## Monolayer ceiling on an etch rate fed by surface diffusion

I want an upper limit on the vertical etch rate of a deep cylindrical hole whose floor is fed by molecules that migrate along the sidewall. The limit comes from three facts: the wall has a finite number of adsorption sites, the film must carry its flux over the whole depth, and each formula unit removed costs a fixed number of molecules.

### Premises and symbols

The hole has diameter $d$ and depth $L$. The coordinate $z$ runs along the wall from the mouth, $z=0$, to the floor, $z=L$. All wall quantities are independent of the azimuth. I write $N(z)$ for the number of adsorbed reactant molecules per unit wall area and $J(z)$ for the number that pass depth $z$ towards the floor per unit time and per unit length of perimeter. Downward flux is positive.

I assume the following.

1. Reactant enters the wall film at the mouth and reaches the floor along the wall. No reactant arrives at the floor through the gas, and none adsorbs on the wall below the mouth.
2. The wall film neither desorbs nor reacts with the wall.
3. The film holds at most one molecule per site, so $0\le N\le N_m$, where $N_m$ is the site density.
4. Molecules hop between neighbouring sites at a rate that does not depend on the occupation of other sites, except that a hop needs an empty target.
5. The film is steady at the depth considered. Its storage, including the film needed to cover freshly exposed wall, is left out of the balance. I lift this premise further down.
6. The removal of one formula unit of the dielectric consumes $q$ reactant molecules. The solid contains $n$ formula units per unit volume.

The etch rate $R$ is the downward speed of the floor averaged over its area.

### The flux law of a film with limited sites

A site limit might seem to make the diffusion coefficient depend on coverage, so I derive the flux law first.

I unroll the wall into a square lattice of spacing $a$, with one lattice direction along $z$. Then $N_m=1/a^2$. Let $\eta_i$ be 1 if a site in row $i$ is occupied and 0 if it is empty, and let $\Gamma$ be the hop rate to one given neighbouring site when that site is empty. Between a site in row $i$ and the site directly below it in row $i+1$, the mean net downward rate is

$$
\Gamma\langle\eta_i(1-\eta_{i+1})\rangle-\Gamma\langle\eta_{i+1}(1-\eta_i)\rangle
=\Gamma\left(\langle\eta_i\rangle-\langle\eta_{i+1}\rangle\right).
$$

The products $\langle\eta_i\eta_{i+1}\rangle$ cancel, whatever the correlations between the two sites. Hops around the perimeter carry nothing along $z$.

Each site occupies a length $a$ of perimeter, and $\langle\eta_i\rangle=a^2N_i$. Hence

$$
J=\frac{\Gamma}{a}\,a^2(N_i-N_{i+1})=\Gamma a^2\,\frac{N_i-N_{i+1}}{a}.
$$

For a density that varies smoothly over many rows this becomes

$$
J=-D_s\frac{dN}{dz},\qquad D_s=\Gamma a^2 .
$$

Under premise 4 the coefficient $D_s$ is therefore independent of coverage, and the site limit enters through the bound $N\le N_m$.

### Steady film

With no gain or loss along the wall, conservation of molecules in a steady film gives $dJ/dz=0$. I integrate the flux law from mouth to floor at constant $J$ and $D_s$:

$$
JL=-D_s\int_0^L\frac{dN}{dz}\,dz=D_s(N_0-N_L),
$$

where $N_0=N(0)$ and $N_L=N(L)$. Thus

$$
J=\frac{D_s(N_0-N_L)}{L}.
$$

Premise 3 gives $N_0\le N_m$ and $N_L\ge0$. The difference therefore cannot exceed $N_m$, and

$$
J\le\frac{D_sN_m}{L}.
$$

### Balance at the floor

The perimeter has length $\pi d$, so $\pi dJ$ molecules reach the floor per unit time. The floor has area $\pi d^2/4$ and loses $nR\pi d^2/4$ formula units per unit time. Each costs $q$ molecules, so

$$
\pi d\,J=q\,n\,R\,\frac{\pi d^2}{4},
\qquad\text{hence}\qquad
R=\frac{4J}{q\,n\,d}.
$$

The factor $4/d$ is the ratio of perimeter to floor area. Inserting the flux gives

$$
R=\frac{4D_s(N_0-N_L)}{q\,n\,d\,L}
$$

and the ceiling

$$
\boxed{\,R\le R_{\max}=\frac{4D_sN_m}{q\,n\,d\,L}\,}.
$$

Equality requires a full film at the mouth, $N_0=N_m$, and an empty film at the foot of the wall, $N_L=0$. Once the mouth is full, a larger supply of reactant from the gas cannot raise $R$ above this value.

In terms of the aspect ratio $A=L/d$,

$$
R_{\max}=\frac{4D_sN_m}{q\,n\,d^2A}.
$$

At fixed diameter the ceiling falls as $1/A$. At fixed aspect ratio it falls as $1/d^2$ when the hole is made wider, because the path is then longer and the floor has more area per unit of perimeter.

### What gains and losses on the wall would do

I now relax premises 1 and 2 to see which of them the ceiling needs. Let $s(z)$ be the net number of molecules gained by the film per unit wall area and time, with adsorption positive and desorption or wall reaction negative. Molecules that leave the film are still taken not to reach the floor through the gas. The steady balance is

$$
\frac{dJ}{dz}=s(z).
$$

I multiply by $z$ and integrate by parts:

$$
\int_0^L z\,s\,dz=LJ(L)-\int_0^LJ\,dz
=LJ(L)-D_s(N_0-N_L).
$$

Therefore

$$
J(L)=\frac{D_s(N_0-N_L)}{L}+\frac1L\int_0^L z\,s(z)\,dz .
$$

If $s\le0$ at every depth, the last term is not positive and the ceiling still holds. Neglecting losses is thus a simplification that the inequality can do without.

A gain is different. Suppose that adsorption in a narrow ring at depth $z_s$ keeps the film full there, with $N=N_m$ from the mouth to $z_s$ and $N_L=0$. The flux to the floor is then $D_sN_m/(L-z_s)$, which exceeds $D_sN_m/L$. The exclusion of adsorption below the mouth is therefore an essential premise.

### A floor that etches evenly

The ceiling uses the total number of molecules delivered to the rim of the floor. It leaves open how they spread over the floor. I now add the conditions that the floor is flat, that it etches at the same rate $R$ everywhere, and that reactant spreads over it from the rim with the same $D_s$.

At radius $r$ from the axis, the inward flow through a circle must feed the disc inside it:

$$
2\pi r\,D_s\frac{dN}{dr}=q\,n\,R\,\pi r^2,
\qquad
\frac{dN}{dr}=\frac{q\,n\,R\,r}{2D_s}.
$$

Integration from $r=0$ to $r=d/2$ gives the density difference between rim and centre,

$$
N_L-N_{\rm centre}=\frac{q\,n\,R\,d^2}{16D_s}.
$$

The drop along the wall follows from the steady result:

$$
N_0-N_L=\frac{q\,n\,R\,d\,L}{4D_s}.
$$

I add the two drops and use $N_0\le N_m$ and $N_{\rm centre}\ge0$:

$$
\frac{q\,n\,R\,d}{4D_s}\left(L+\frac d4\right)\le N_m,
\qquad
R\le R_{\rm flat}=\frac{4D_sN_m}{q\,n\,d\,(L+d/4)} .
$$

Even etching thus acts as an extra path length $d/4$. Since $R_{\rm flat}<R_{\max}$, the boxed ceiling remains valid under these added conditions.

### Letting the floor move

Next I lift premise 5. The hole starts at $L=0$ at time $t=0$ and deepens with $R=dL/dt$. I restore premises 1 and 2. The film on the wall obeys

$$
\frac{\partial N}{\partial t}=D_s\frac{\partial^2N}{\partial z^2}.
$$

The number of molecules held on the floor itself is taken to be constant. Fresh wall appears at the foot with density $N_L$, so part of the arriving flux is spent on covering it:

$$
J(L)=\frac{q\,n\,d}{4}R+N_LR.
$$

I follow the first moment of the film, $M=\int_0^L zN\,dz$. Its derivative has a contribution from the moving upper limit and one from diffusion:

$$
\frac{dM}{dt}=L\,N_L\,R+D_s\int_0^L z\,\frac{\partial^2N}{\partial z^2}\,dz
=L\,N_L\,R-LJ(L)+D_s(N_0-N_L).
$$

With the balance at the foot, the terms in $LN_LR$ cancel:

$$
\frac{dM}{dt}=-\frac{q\,n\,d}{4}\,L\frac{dL}{dt}+D_s(N_0-N_L).
$$

I integrate from the start, where $L=0$ and $M=0$:

$$
\frac{q\,n\,d}{8}L^2+M=D_s\int_0^t(N_0-N_L)\,dt'\le D_sN_mt .
$$

Because $M\ge0$, the time needed to reach depth $L$ satisfies

$$
t\ge t_{\min}=\frac{q\,n\,d\,L^2}{8D_sN_m}=\frac{L}{2R_{\max}(L)} .
$$

This bound includes the film's storage. It is also the time obtained by integrating $dL/dt=R_{\max}(L)$ from zero depth. The mean rate $L/t$ can therefore be at most twice the ceiling at the final depth.

The instantaneous rate can be followed explicitly when $N_0=N_m$ and $N_L=0$ throughout. I define the dimensionless ratio

$$
S=\frac{4N_m}{q\,n\,d}
$$

and try

$$
N=N_m\left[1-\frac{\operatorname{erf}\!\left(z/2\sqrt{D_st}\right)}{\operatorname{erf}\lambda}\right],
\qquad L=2\lambda\sqrt{D_st}.
$$

This profile solves the diffusion equation and both boundary conditions. At the foot,

$$
J(L)=N_m\sqrt{\frac{D_s}{\pi t}}\,\frac{e^{-\lambda^2}}{\operatorname{erf}\lambda},
\qquad R=\lambda\sqrt{\frac{D_s}{t}} .
$$

The balance $J(L)=(N_m/S)R$ then fixes $\lambda$:

$$
\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=S .
$$

Since

$$
\sqrt\pi\,e^{\lambda^2}\operatorname{erf}\lambda
=2\int_0^\lambda e^{\lambda^2-u^2}\,du>2\lambda ,
$$

I have $S>2\lambda^2$. The rate is $R=2\lambda^2D_s/L$, while $R_{\max}=SD_s/L$. Hence $R<R_{\max}$ at every depth in this solution. The difference is the cost of extending the film down the new wall.

### Why a stored film must be excluded

The ceiling on the instantaneous rate does not cover every transient. To show this I hold $L$ fixed, fill the wall to $N_m$ while the floor takes up nothing, and at $t=0$ let the floor become a sink with $N_L=0$. The mouth stays at $N_m$. The steady profile is $N_m(1-z/L)$, so the initial excess over it is $N_mz/L$. Expanding this excess in sines that vanish at both ends gives

$$
\frac{N}{N_m}=1-\frac zL+\sum_{k=1}^{\infty}\frac{2(-1)^{k+1}}{k\pi}
\sin\frac{k\pi z}{L}\;e^{-k^2\pi^2D_st/L^2}.
$$

For $t>0$ the flux into the floor is

$$
J(L)=\frac{D_sN_m}{L}\left[1+2\sum_{k=1}^{\infty}e^{-k^2\pi^2D_st/L^2}\right].
$$

Every term in the sum is positive, so the flux exceeds its steady limit while the stored film drains, and it approaches that limit as $t\to\infty$. The boxed inequality is therefore a statement about a steady film. For a hole etched from zero depth, the bound on the total time holds without that restriction.

How long can a stored film keep the flux above the steady ceiling? The plot shows $J(L)$ in units of $D_sN_m/L$ against $D_st/L^2$, for fixed $L$, a wall filled to $N_m$ at $t=0$ and a mouth held at $N_m$. The flux is at first several times the ceiling, but by $D_st/L^2=1/2$ the excess has fallen to 1.4 percent.

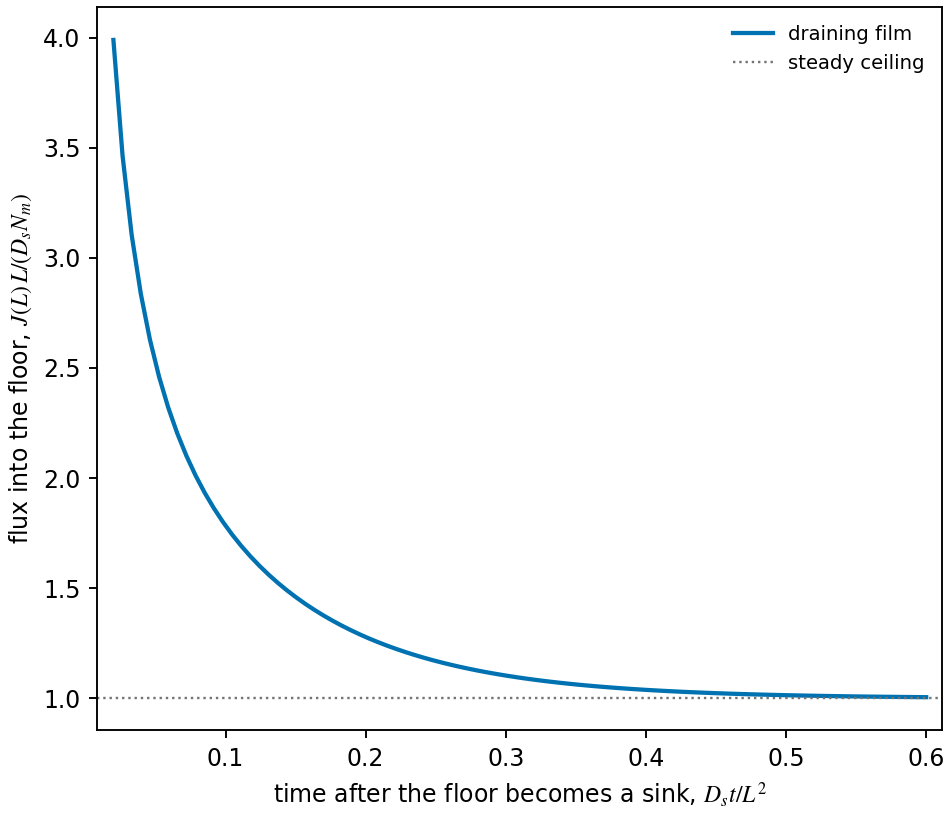

### Numerical illustration: an HF-fed oxide hole

I take a model silicon dioxide etched by HF through

$$
\mathrm{SiO_2+4\,HF\rightarrow SiF_4+2\,H_2O},
$$

so $q=4$. The products are assumed to leave without occupying wall sites. The inputs are:

- hole diameter $d$ = 100 nm and depth $L$ = 6000 nm, an aspect ratio of 60;
- an assumed density of formula units $n$ = 2.2 × 10²² cm⁻³;
- an assumed site density $N_m$ = 10¹⁵ cm⁻²;
- an assumed surface diffusion coefficient $D_s$ = 10⁻⁷ cm²/s.

The largest steady flow around the whole perimeter is

$$
\pi d\,\frac{D_sN_m}{L},
$$

which equals 5.24 × 10⁶ molecules per second. Division by $q\,n\,\pi d^2/4$ gives

$R_{\max}$ = 7.576 nm/s, or 455 nm per minute.

If the floor must etch evenly, the extra path $d/4$ lowers the ceiling to 7.544 nm/s.

For the moving floor, $S$ = 0.00455. The root of the equation for $\lambda$ is 0.0476, and the rate at this depth is 7.564 nm/s, below $R_{\max}$ as derived.

The time to etch the hole from zero depth is bounded below by $t_{\min}$ = 396 s. These values belong to the model with the assumed $n$, $N_m$ and $D_s$. Within it, a steady rate above 7.576 nm/s at the stated depth would require a supply that the wall film, fed at the mouth, cannot deliver.